# Appendix: Pulse-length dependence of the thermal ablation threshold

A solid fills the half-space $z\ge 0$ and is heated uniformly across its surface, so that temperature depends on depth $z$ and time $t$ alone. The temperature rise $\theta(z,t)$ is measured from the uniform initial temperature. The thermal conductivity $k$, density $\rho$ and specific heat $c$ are constants. With $C=\rho c$ and $D=k/C$, conduction obeys

$$\frac{\partial\theta}{\partial t}=D\,\frac{\partial^2\theta}{\partial z^2}.$$

The pulse has constant incident intensity $I$ for $0<t<\tau$ and zero intensity otherwise. Its incident fluence is $F=I\tau$. A constant fraction $R<1$ is reflected, and the absorbed flux is $q=(1-R)I$. The surface loses no heat to its surroundings, and latent heat is left out. The threshold $F_{\rm th}$ is defined as the smallest incident fluence for which the surface rise reaches a prescribed value $\Delta T$.

## Problem 1. Surface response to a thin heat source

Unit heat per area is released at time zero in the plane $z=z'$. Find the temperature rise it produces at the surface at a later time $t$.

### Solution

In an unbounded solid, the spreading function

$$P(u,t)=\frac{e^{-u^2/(4Dt)}}{\sqrt{4\pi Dt}},\qquad u=z-z',$$

has the derivatives

$$\frac{\partial P}{\partial t}=\left(\frac{u^2}{4Dt^2}-\frac{1}{2t}\right)P,\qquad
\frac{\partial^2P}{\partial u^2}=\left(\frac{u^2}{4D^2t^2}-\frac{1}{2Dt}\right)P .$$

The first equals $D$ times the second, so $P$ obeys the conduction equation. Its integral over all $u$ is 1.

The insulated surface requires $\partial\theta/\partial z=0$ at $z=0$. An image source at $z=-z'$ makes the solution even in $z$ and thereby meets this condition:

$$G(z,z',t)=\frac{1}{C}\left[P(z-z',t)+P(z+z',t)\right].$$

The heat content is

$$C\int_0^\infty G\,dz=\int_{-\infty}^{\infty}P(u,t)\,du=1,$$

because the image supplies the part of the original distribution that would have crossed the surface. At $z=0$ the two terms are equal, and the surface response is

$$g(z',t)=G(0,z',t)=\frac{e^{-z'^2/(4Dt)}}{C\sqrt{\pi Dt}} .$$

Heat released at the surface itself corresponds to $z'\to0$:

$$g(0,t)=\frac{1}{C\sqrt{\pi Dt}}=\frac{1}{\sqrt{\pi kC\,t}},$$

where $C\sqrt D=\sqrt{kC}$ has been used.

## Problem 2. Surface temperature during the pulse

All absorbed power is deposited at $z=0$. Find the surface rise $\theta_s(t)=\theta(0,t)$ for $0<t\le\tau$.

### Solution

The conduction equation is linear, so the responses to successive portions of heat add. The portion $q\,dt'$ deposited at time $t'$ has age $s=t-t'$ at the time of interest. Summing over ages gives

$$\theta_s(t)=\int_0^t\frac{q\,ds}{\sqrt{\pi kC\,s}}
=\frac{q}{\sqrt{\pi kC}}\left[2\sqrt{s}\right]_0^t
=2q\sqrt{\frac{t}{\pi kC}} .$$

The integrand diverges at zero age, but its integral is finite. The surface rise grows as the square root of time: at constant flux, four times the heating time gives twice the rise.

## Problem 3. Time of the highest surface temperature

Find the surface rise at a time $b\ge0$ after the pulse has ended, and locate its maximum.

### Solution

At time $\tau+b$, the deposited heat has ages between $b$ and $b+\tau$. The sum over ages becomes

$$\theta_s(\tau+b)=\int_b^{b+\tau}\frac{q\,ds}{\sqrt{\pi kC\,s}}
=\frac{2q}{\sqrt{\pi kC}}\left(\sqrt{b+\tau}-\sqrt b\right).$$

Multiplying and dividing by the sum of the two roots gives

$$\theta_s(\tau+b)=\frac{2q}{\sqrt{\pi kC}}\,
\frac{\tau}{\sqrt{b+\tau}+\sqrt b}.$$

The denominator increases with $b$, so the surface cools from the moment the pulse ends. During the pulse the surface rise increases, by Problem 2. Its maximum therefore occurs at $t=\tau$:

$$\theta_{\max}=2q\sqrt{\frac{\tau}{\pi kC}} .$$

One pulse length after the end, at $b=\tau$, the rise has fallen to the fraction $1/(\sqrt2+1)=\sqrt2-1$ of this maximum.

## Problem 4. The square-root threshold law

Find $F_{\rm th}$, its dependence on $\tau$, and the thickness of a uniformly heated layer that would hold the same absorbed energy at the rise $\Delta T$.

### Solution

Substitution of $q=(1-R)F/\tau$ into the maximum rise gives

$$\theta_{\max}=\frac{2(1-R)F}{\sqrt{\pi kC\tau}} .$$

This increases with $F$. Setting it equal to $\Delta T$ therefore determines the smallest sufficient fluence:

$$\boxed{F_{\rm th}=\frac{\Delta T}{2(1-R)}\sqrt{\pi k\rho c\,\tau}}$$

At fixed $R$, $\Delta T$, $k$ and $\rho c$, two pulse lengths have thresholds in the ratio

$$\frac{F_{\rm th}(\tau_2)}{F_{\rm th}(\tau_1)}=\sqrt{\frac{\tau_2}{\tau_1}} .$$

The threshold intensity $F_{\rm th}/\tau$ varies as $\tau^{-1/2}$. A longer pulse thus needs a lower intensity but a larger fluence.

For the equivalent layer thickness $\ell$, the energy balance is $(1-R)F_{\rm th}=C\,\Delta T\,\ell$. With $k=CD$ this gives

$$\ell=\frac{1}{2}\sqrt{\pi D\tau} .$$

The square root in the threshold is the growth of this layer by diffusion during the pulse.

## Problem 5. Finite absorption length

The absorbed flux now decays with depth, with absorption coefficient $\alpha$, so that the heating rate per volume is $q\alpha e^{-\alpha z}$. Find the threshold $F_\alpha$ and bound its departure from $F_{\rm th}$.

### Solution

Weight the response of Problem 1 by the deposition profile. Completing the square in the exponent gives

$$\int_0^\infty \alpha e^{-\alpha z'}g(z',s)\,dz'
=\frac{\alpha}{C}\,w\!\left(\alpha\sqrt{Ds}\right),\qquad
w(x)=e^{x^2}\operatorname{erfc}x .$$

An equivalent form is

$$w(x)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2-2xu}\,du .$$

It shows that $w$ is positive and decreases from $w(0)=1$. After the pulse, the interval of ages moves towards smaller values of $w$, so the surface rise again peaks at $t=\tau$.

Let $x=\alpha\sqrt{Ds}$, hence $ds=2x\,dx/(\alpha^2D)$, and let $X=\alpha\sqrt{D\tau}$. The peak rise is

$$\theta_{\max}=\frac{q}{k\alpha}\int_0^X2x\,w(x)\,dx
=\frac{q}{k\alpha}\,\Phi(X),$$

$$\Phi(X)=\frac{2X}{\sqrt\pi}-1+w(X).$$

The integral follows from $w'(x)=2x\,w(x)-2/\sqrt\pi$. With $q=(1-R)F_\alpha/\tau$ and $\theta_{\max}=\Delta T$,

$$F_\alpha=\frac{k\alpha\tau\,\Delta T}{(1-R)\,\Phi(X)}
=F_{\rm th}\,\frac{2X/\sqrt\pi}{\Phi(X)} .$$

For $X>0$, the inequality $w(X)<1$ makes the last fraction larger than 1. For $2X>\sqrt\pi$, the inequality $w(X)>0$ supplies an upper bound:

$$1<\frac{F_\alpha}{F_{\rm th}}<\frac{1}{1-\sqrt\pi/(2X)} .$$

Both bounds tend to 1 as $X\to\infty$, which recovers the surface-absorption law. In the opposite limit, $X\to0$, the expansion $\Phi(X)\to X^2$ gives

$$F_\alpha\to\frac{C\,\Delta T}{(1-R)\alpha},$$

a threshold independent of pulse length. The square-root law thus belongs to the regime in which heat diffuses much farther than light penetrates.

Between the limits $X\to0$ and $X\to\infty$, the threshold $F_\alpha$ passes from a constant to the square-root law. The figure shows this passage with $F_\alpha$ and $F_{\rm th}$ in units of $C\,\Delta T/[(1-R)\alpha]$; the material parameters, $\alpha$, $R$ and $\Delta T$ are held fixed, so that $X$ varies as $\sqrt\tau$. The full result lies above both limiting lines and departs most visibly from them around their crossing, where the diffusion length is comparable to the absorption length.

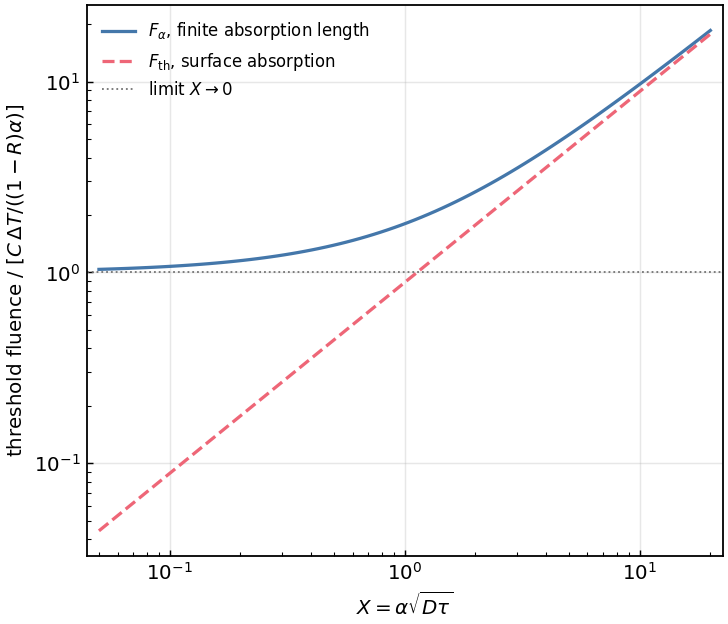

## Problem 6. Silicon under 20 ns pulses at 308 nm

Evaluate the threshold in a constant-property model of silicon, test the premise of surface absorption, and find the effect of a fourfold change in pulse length.

### Solution

The photon energy is $hc_0/\lambda=$ 4.03 eV, where $c_0$ is the speed of light. This exceeds the compiled direct gap of 3.35 eV (Tiago 2004), so direct interband absorption is allowed by energy. The absorption length in the model is assumed to be $1/\alpha=$ 10 nm.

The conductivity is the compiled value $k=$ 130 W/(m K) (Ioffe Institute, temperature not stated), held constant throughout the temperature rise. The other assumed parameters are

- volumetric heat capacity $\rho c=$ 2 J/(cm³ K);
- reflected fraction $R=$ 0.6;
- surface rise at the removal criterion $\Delta T=$ 3000 K.

These parameters give a diffusivity $D=$ 0.650 cm²/s and a diffusion length $\sqrt{D\tau}=$ 1.14 µm. The ratio of diffusion length to absorption length is $X=$ 114. By Problem 5, the upper bound on the relative increase of the threshold due to finite absorption length is 0.783 percent. The surface-absorption law therefore applies to this model within that bound.

The threshold law gives

$$F_{\rm th}=\frac{\Delta T}{2(1-R)}\sqrt{\pi k\rho c\,\tau},$$

which evaluates to 1.52 J/cm² of incident fluence. The absorbed part, $(1-R)F_{\rm th}$, is 0.606 J/cm².

The same parameters at one quarter and four times the pulse length give the following values.

| $\tau$ (ns) | $F_{\rm th}$ (J/cm²) | $F_{\rm th}/\tau$ (W/cm²) | $\ell$ (µm) |
|---:|---:|---:|---:|
| 5 | 0.758 | 1.52 × 10⁸ | 0.505 |
| 20 | 1.52 | 7.58 × 10⁷ | 1.01 |
| 80 | 3.03 | 3.79 × 10⁷ | 2.02 |

Each step down the table doubles the threshold fluence and the equivalent layer thickness, and halves the threshold intensity.

The conductivity enters through the same square root as the pulse length. With a constant conductivity one quarter as large and all other parameters unchanged, the law gives 0.758 J/cm² at 20 ns, half the value found above. These thresholds belong to the model: they rest on the assumed $\rho c$, $R$ and $\Delta T$, on constant properties, and on the omission of latent heat.